\section*{Gold in silicon at equilibrium: two relaxation modes, two positive Lorentzians}

\subsection*{The problem}

A uniform silicon bar of volume $V=1\ \mathrm{mm^3}$ sits in the dark in thermal equilibrium at $\Theta=300\ \mathrm{K}$. It contains gold at a density $n_{\mathrm{Au}}=10^{11}\ \mathrm{cm^{-3}}$ and a fixed net density of ionised shallow donors, $n_D=10^{10}\ \mathrm{cm^{-3}}$. The band gap is $E_g=1.12\ \mathrm{eV}$ at 300 K (compiled value, Wing 2021).

The gold is treated as a model centre. It has one level and two charge states, neutral (empty) and negative (occupied), which are assumed to be equally degenerate. The other parameters are assumed too:
\begin{itemize}
\item level depth below the conduction band: $E_c-E_t=0.55\ \mathrm{eV}$;
\item effective densities of states: $N_c=3 \times 10^{19}\ \mathrm{cm^{-3}}$ and $N_v=2 \times 10^{19}\ \mathrm{cm^{-3}}$;
\item capture coefficients: $c_n=2 \times 10^{-9}\ \mathrm{cm^3/s}$ for electrons and $c_p=2 \times 10^{-8}\ \mathrm{cm^3/s}$ for holes;
\item direct band-to-band recombination coefficient: $b=10^{-14}\ \mathrm{cm^3/s}$;
\item constant mobilities: $\mu_n=1400\ \mathrm{cm^2/(V\,s)}$ and $\mu_p=450\ \mathrm{cm^2/(V\,s)}$.
\end{itemize}
Both bands are nondegenerate, and the bar as a whole stays neutral.

\textbf{Find} (a) the mean populations, (b) the relaxation times, (c) the spectrum of the relative conductance fluctuation at zero frequency and at $f=100\ \mathrm{Hz}$, and (d) the Lorentzian weights for the number of occupied gold atoms. (e) What would a negative weight or a spectral peak imply?

\textbf{Conventions.} Spectra are one-sided, with $\omega=2\pi f$ and $f\ge 0$, so that the integral of $S$ over $f$ is the variance. Populations $N$ (conduction electrons), $P$ (holes) and $T$ (occupied gold atoms) are pure numbers. The number of gold atoms is $Z=n_{\mathrm{Au}}V$.

\subsection*{Step 1. Balance each channel separately}

Neutrality fixes $T=P+n_DV-N$, so $N$ and $P$ are enough to specify the state. Three channels change it:

\begin{center}
\begin{tabular}{lll}
electron moves & forward rate & reverse rate\\
gold $\to$ conduction band & $c_nn_1T$ & $c_nN(Z-T)/V$\\
valence band $\to$ gold & $c_pp_1(Z-T)$ & $c_pPT/V$\\
valence $\to$ conduction band & $bn_1p_1V$ & $bNP/V$
\end{tabular}
\end{center}

The emission coefficients follow from equating forward and reverse rates at a common Fermi level, which gives
\begin{equation}
n_1=N_ce^{-(E_c-E_t)/k_B\Theta},\qquad
p_1=N_ve^{-(E_t-E_v)/k_B\Theta},\qquad
n_1p_1=n_i^2 .
\end{equation}
Here $E_t-E_v=E_g-(E_c-E_t)$.

\textbf{Pause and predict.} Which probability distribution makes the traffic between every pair of neighbouring states cancel?

It is the equilibrium weight
\begin{equation}
W(N,P)\propto\frac{(n_1V)^N(p_1V)^P}{N!\,P!\,T!\,(Z-T)!}.
\end{equation}
For the first channel, the forward flow out of $(N,P)$ equals the return flow from $(N+1,P)$:
\begin{equation}
c_nn_1T\,W(N,P)=\frac{c_n(N+1)(Z-T+1)}{V}\,W(N+1,P).
\end{equation}
The same substitution works for the second channel. In the third, the cancellation requires the thermal generation rate to be $bn_1p_1V$, which is the equilibrium value. This is detailed balance.

\subsection*{Step 2. Find the mean populations}

Let $N_0,P_0,T_0$ be the point at which forward and reverse rates agree, and write $n_0=N_0/V$ and $p_0=P_0/V$. The first channel gives $T_0/Z=n_0/(n_0+n_1)$. Neutrality then reads
\begin{equation}
n_0+n_{\mathrm{Au}}\frac{n_0}{n_0+n_1}=\frac{n_i^2}{n_0}+n_D .
\end{equation}

\textbf{Pause and predict.} How many positive roots are there?

There is one, because the left side rises with $n_0$ while the right side falls. With $n_1=1.73 \times 10^{10}\ \mathrm{cm^{-3}}$ and $p_1=5.31 \times 10^{9}\ \mathrm{cm^{-3}}$, the root and the corresponding hole density are
\begin{equation}
n_0=5.11 \times 10^{9}\ \mathrm{cm^{-3}},\qquad
p_0=1.80 \times 10^{10}\ \mathrm{cm^{-3}} .
\end{equation}
Multiplication by $V$ gives $N_0=5.11 \times 10^{6}$ and $P_0=1.80 \times 10^{7}$. The occupied fraction of the gold is $0.228$, so $T_0=2.28 \times 10^{7}$. This answers (a).

\subsection*{Step 3. Linearise the rates}

Call the balanced rates $r_n$, $r_p$ and $r_b$, in the order of the table:
\begin{equation}
r_n=\frac{c_nN_0(Z-T_0)}{V},\qquad
r_p=\frac{c_pP_0T_0}{V},\qquad
r_b=\frac{bN_0P_0}{V}.
\end{equation}
Their values are $r_n=7.89 \times 10^{8}\ \mathrm{s^{-1}}$, $r_p=8.20 \times 10^{9}\ \mathrm{s^{-1}}$ and $r_b=918\ \mathrm{s^{-1}}$.

Let $x=(N-N_0,\,P-P_0)^{\mathsf T}$. Neutrality gives $\Delta T=x_P-x_N$. To first order, the net forward rate of the first channel is
\begin{equation}
r_n\left[\frac{\Delta T}{T_0}+\frac{\Delta T}{Z-T_0}-\frac{x_N}{N_0}\right]
=-r_n\left[\frac{x_N}{N_0}+g(x_N-x_P)\right],
\end{equation}
where $g=1/T_0+1/(Z-T_0)$. The second channel gives $-r_p[x_P/P_0+g(x_P-x_N)]$, and the third gives $-r_b[x_N/N_0+x_P/P_0]$.

\textbf{Pause and predict.} The first channel changes $N$, the second changes $P$, and the third changes both. Can you factor the relaxation matrix into a rate part and a population part?

You can:
\begin{equation}
\frac{d\langle x\rangle}{dt}=-M\langle x\rangle,\qquad M=RK,
\end{equation}
\begin{equation}
R=\begin{pmatrix}r_n+r_b&r_b\\ r_b&r_p+r_b\end{pmatrix},\qquad
K=\begin{pmatrix}1/N_0+g&-g\\ -g&1/P_0+g\end{pmatrix}.
\end{equation}
Both factors are symmetric. Both are also positive definite, since for any nonzero real vector $z$
\begin{equation}
z^{\mathsf T}Kz=\frac{z_N^2}{N_0}+\frac{z_P^2}{P_0}+g(z_N-z_P)^2>0,
\end{equation}
\begin{equation}
z^{\mathsf T}Rz=r_nz_N^2+r_pz_P^2+r_b(z_N+z_P)^2>0 .
\end{equation}

\subsection*{Step 4. Connect noise with covariance}

Each channel jumps forward at its balanced rate and backward at the same rate. The second moments of the jumps per unit time therefore form the matrix $B=2R$. In the linearised stationary state, the covariance $C=\langle xx^{\mathsf T}\rangle$ obeys
\begin{equation}
MC+CM^{\mathsf T}=B .
\end{equation}

\textbf{Pause and predict.} Which $C$ solves this when $M=RK$?

Try $C=K^{-1}$. Then $MC=R$ and $CM^{\mathsf T}=R$, so
\begin{equation}
MC=CM^{\mathsf T}=\frac{B}{2}.
\end{equation}
The solution is unique because the eigenvalues of $M$ are positive, as Step 5 shows.

This $C$ is also the thermodynamic covariance. With Stirling's form $\ln N!\simeq N\ln N-N$ for each factorial, the matrix of second derivatives of $-\ln W$ at the balanced point is $K$. The Gaussian expansion of $W$ therefore has covariance $K^{-1}$. Its entries here are
\begin{equation}
C_{NN}=4.47 \times 10^{6},\qquad C_{PP}=1.00 \times 10^{7},\qquad C_{NP}=2.26 \times 10^{6}.
\end{equation}

\subsection*{Step 5. Find the real modes}

$M$ itself need not be symmetric. Its entries in this bar are
\begin{equation}
M=\begin{pmatrix}199&-44.8\\ -465&922\end{pmatrix}\mathrm{s^{-1}} .
\end{equation}

\textbf{Pause and predict.} Could such a matrix have complex eigenvalues and make the populations oscillate?

Detailed balance forbids it. Define $H=K^{1/2}RK^{1/2}$, which is symmetric and positive definite. Then
\begin{equation}
M=RK=K^{-1/2}HK^{1/2},
\end{equation}
so $M$ and $H$ share their eigenvalues, which are real and positive. For two variables,
\begin{equation}
\lambda_{f,s}=\frac{\operatorname{tr}M\pm\sqrt{(\operatorname{tr}M)^2-4\det M}}{2},
\end{equation}
with the plus sign for the fast mode $f$ and the minus sign for the slow mode $s$. The relaxation times $\tau_k=1/\lambda_k$ answer (b):
\begin{equation}
\tau_f=1.05\ \mathrm{ms},\qquad \tau_s=5.84\ \mathrm{ms}.
\end{equation}

\subsection*{Step 6. Derive the weights}

Take any linear observable $Y=a^{\mathsf T}x$ with real coefficients $a$. The conditional mean of $x$ decays as $e^{-Mt}x(0)$, so for $t\ge0$
\begin{equation}
\langle Y(t)Y(0)\rangle=a^{\mathsf T}e^{-Mt}Ca
=a^{\mathsf T}K^{-1/2}e^{-Ht}K^{-1/2}a .
\end{equation}
Let $h_k$ be the orthonormal eigenvectors of $H$. The vectors $v_k=K^{-1/2}h_k$ are eigenvectors of $M$, with $v_k^{\mathsf T}Kv_k=1$. If $v_k$ is left unnormalised, the expansion reads
\begin{equation}
\langle Y(t)Y(0)\rangle=\sum_kw_ke^{-t/\tau_k},\qquad
w_k=\frac{(a^{\mathsf T}v_k)^2}{v_k^{\mathsf T}Kv_k}\ge0 .
\end{equation}
At $t=0$ this gives $\sum_kw_k=a^{\mathsf T}Ca$, the thermodynamic variance of $Y$.

\textbf{Pause and predict.} What does each exponential become in the spectrum?

By the Wiener--Khinchin theorem in the one-sided convention,
\begin{equation}
S_Y(\omega)=4\int_0^\infty\langle Y(t)Y(0)\rangle\cos\omega t\,dt
=\sum_k\frac{4w_k\tau_k}{1+\omega^2\tau_k^2}.
\end{equation}
Each exponential becomes a Lorentzian with a nonnegative weight.

\subsection*{Step 7. Evaluate the conductance noise}

The conductance of the uniform bar is proportional to $\mu_nN+\mu_pP$. Its relative fluctuation therefore has the coefficients
\begin{equation}
a=\frac{1}{\mu_nN_0+\mu_pP_0}\begin{pmatrix}\mu_n\\ \mu_p\end{pmatrix}.
\end{equation}
The mobility units cancel, so $a$ and the weights are pure numbers. Since $M_{NP}\neq0$ here, a convenient eigenvector is $v_k=(M_{NP},\,\lambda_k-M_{NN})^{\mathsf T}$. It gives
\begin{equation}
w_f=4.81 \times 10^{-9},\qquad w_s=5.39 \times 10^{-8}.
\end{equation}
The variance is $w_f+w_s=5.87 \times 10^{-8}$, and its square root is a relative rms fluctuation of $2.42 \times 10^{-4}$.

A second relation checks the weights by hand. The initial slope of the correlation function is $-a^{\mathsf T}MCa=-a^{\mathsf T}Ra$, so
\begin{equation}
\frac{w_f}{\tau_f}+\frac{w_s}{\tau_s}=a^{\mathsf T}Ra=1.38 \times 10^{-5}\ \mathrm{s^{-1}} .
\end{equation}

The spectrum has the unit $\mathrm{s}=\mathrm{Hz^{-1}}$. For (c),
\begin{equation}
S_Y(0)=4(w_f\tau_f+w_s\tau_s)=1.28 \times 10^{-9}\ \mathrm{Hz^{-1}},
\end{equation}
\begin{equation}
S_Y(2\pi f)=1.01 \times 10^{-10}\ \mathrm{Hz^{-1}}\quad\text{at } f=100\ \mathrm{Hz}.
\end{equation}

\textbf{Pause and predict.} Does the fast mode supply the same share of the spectrum at this frequency as it does of the variance?

Its share of the variance is $8.20$ percent. At $100$ Hz its share of the spectrum is $13.9$ percent, which is larger.

The spectrum $S_Y$ of the relative conductance fluctuation is plotted against frequency together with its two Lorentzians, for the bar at $300$ K with $n_{\mathrm{Au}}=10^{11}\ \mathrm{cm^{-3}}$ and $n_D=10^{10}\ \mathrm{cm^{-3}}$. The slow mode supplies the larger part over the whole range shown, but the fast mode's share grows as the frequency rises. The sum falls steadily, without a peak.

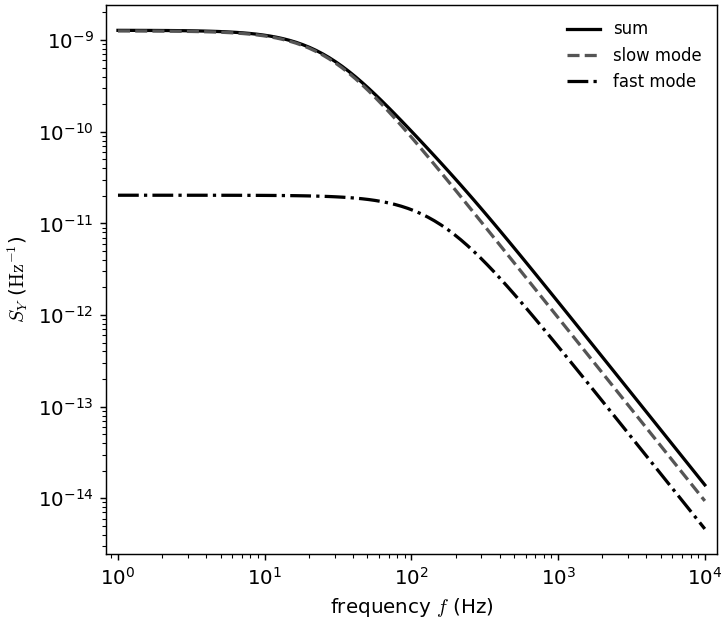

\subsection*{Step 8. Try an observable with a minus sign}

The number of occupied gold atoms fluctuates as $\Delta T=x_P-x_N$, so now $a=(-1,1)^{\mathsf T}$.

\textbf{Pause and predict.} Can the minus sign produce a negative Lorentzian?

It cannot, because $a$ enters each weight through a square. The same eigenvectors give the answer to (d):

\begin{center}
\begin{tabular}{lccc}
mode & $\tau_k$ (ms) & $w_k$, relative conductance & $w_k$, occupied gold\\
fast & $1.05$ & $4.81 \times 10^{-9}$ & $9.35 \times 10^{6}$\\
slow & $5.84$ & $5.39 \times 10^{-8}$ & $6.42 \times 10^{5}$
\end{tabular}
\end{center}

The slow mode carries the larger weight in the conductance, and the fast mode carries the larger weight in the gold occupancy. The two observables share their relaxation times and differ in their weights. The occupancy weights add up to
\begin{equation}
C_{NN}+C_{PP}-2C_{NP}=9.99 \times 10^{6},
\end{equation}
which is the variance of $T$.

\subsection*{Step 9. Read the result backwards}

For $\omega>0$, every Lorentzian with positive weight falls as $\omega$ rises. A sum of them falls too, so an equilibrium spectrum of this model has no peak at nonzero frequency.

\textbf{Pause and predict.} What follows if a linear observable of the same three-channel model does show such a peak, or needs a negative weight?

The steady state then lacks detailed balance, so it must be driven. Constant illumination is one way to drive it. Suppose light adds a generation rate $\Phi>0$ to the third channel. Balance in the first two channels would require $NP=n_1p_1V^2$. Direct recombination would then equal the thermal generation $bn_1p_1V$ and leave $\Phi$ uncompensated. All three channels therefore cannot balance at once, and the premise behind $MC=B/2$ is gone. This answers (e).

The argument extends to more populations. Let a channel change the populations by a vector $s$ and balance against the same equilibrium weight $W$ at a rate $r$. It adds $r\,ss^{\mathsf T}$ to $R$ and $r\,ss^{\mathsf T}K$ to $M$. If $K$ is positive definite and the vectors $s$ span the space of independent populations, Steps 4 to 6 carry over unchanged: the linearised modes are real and decaying, and every linear observable has a spectrum of Lorentzians with nonnegative weights.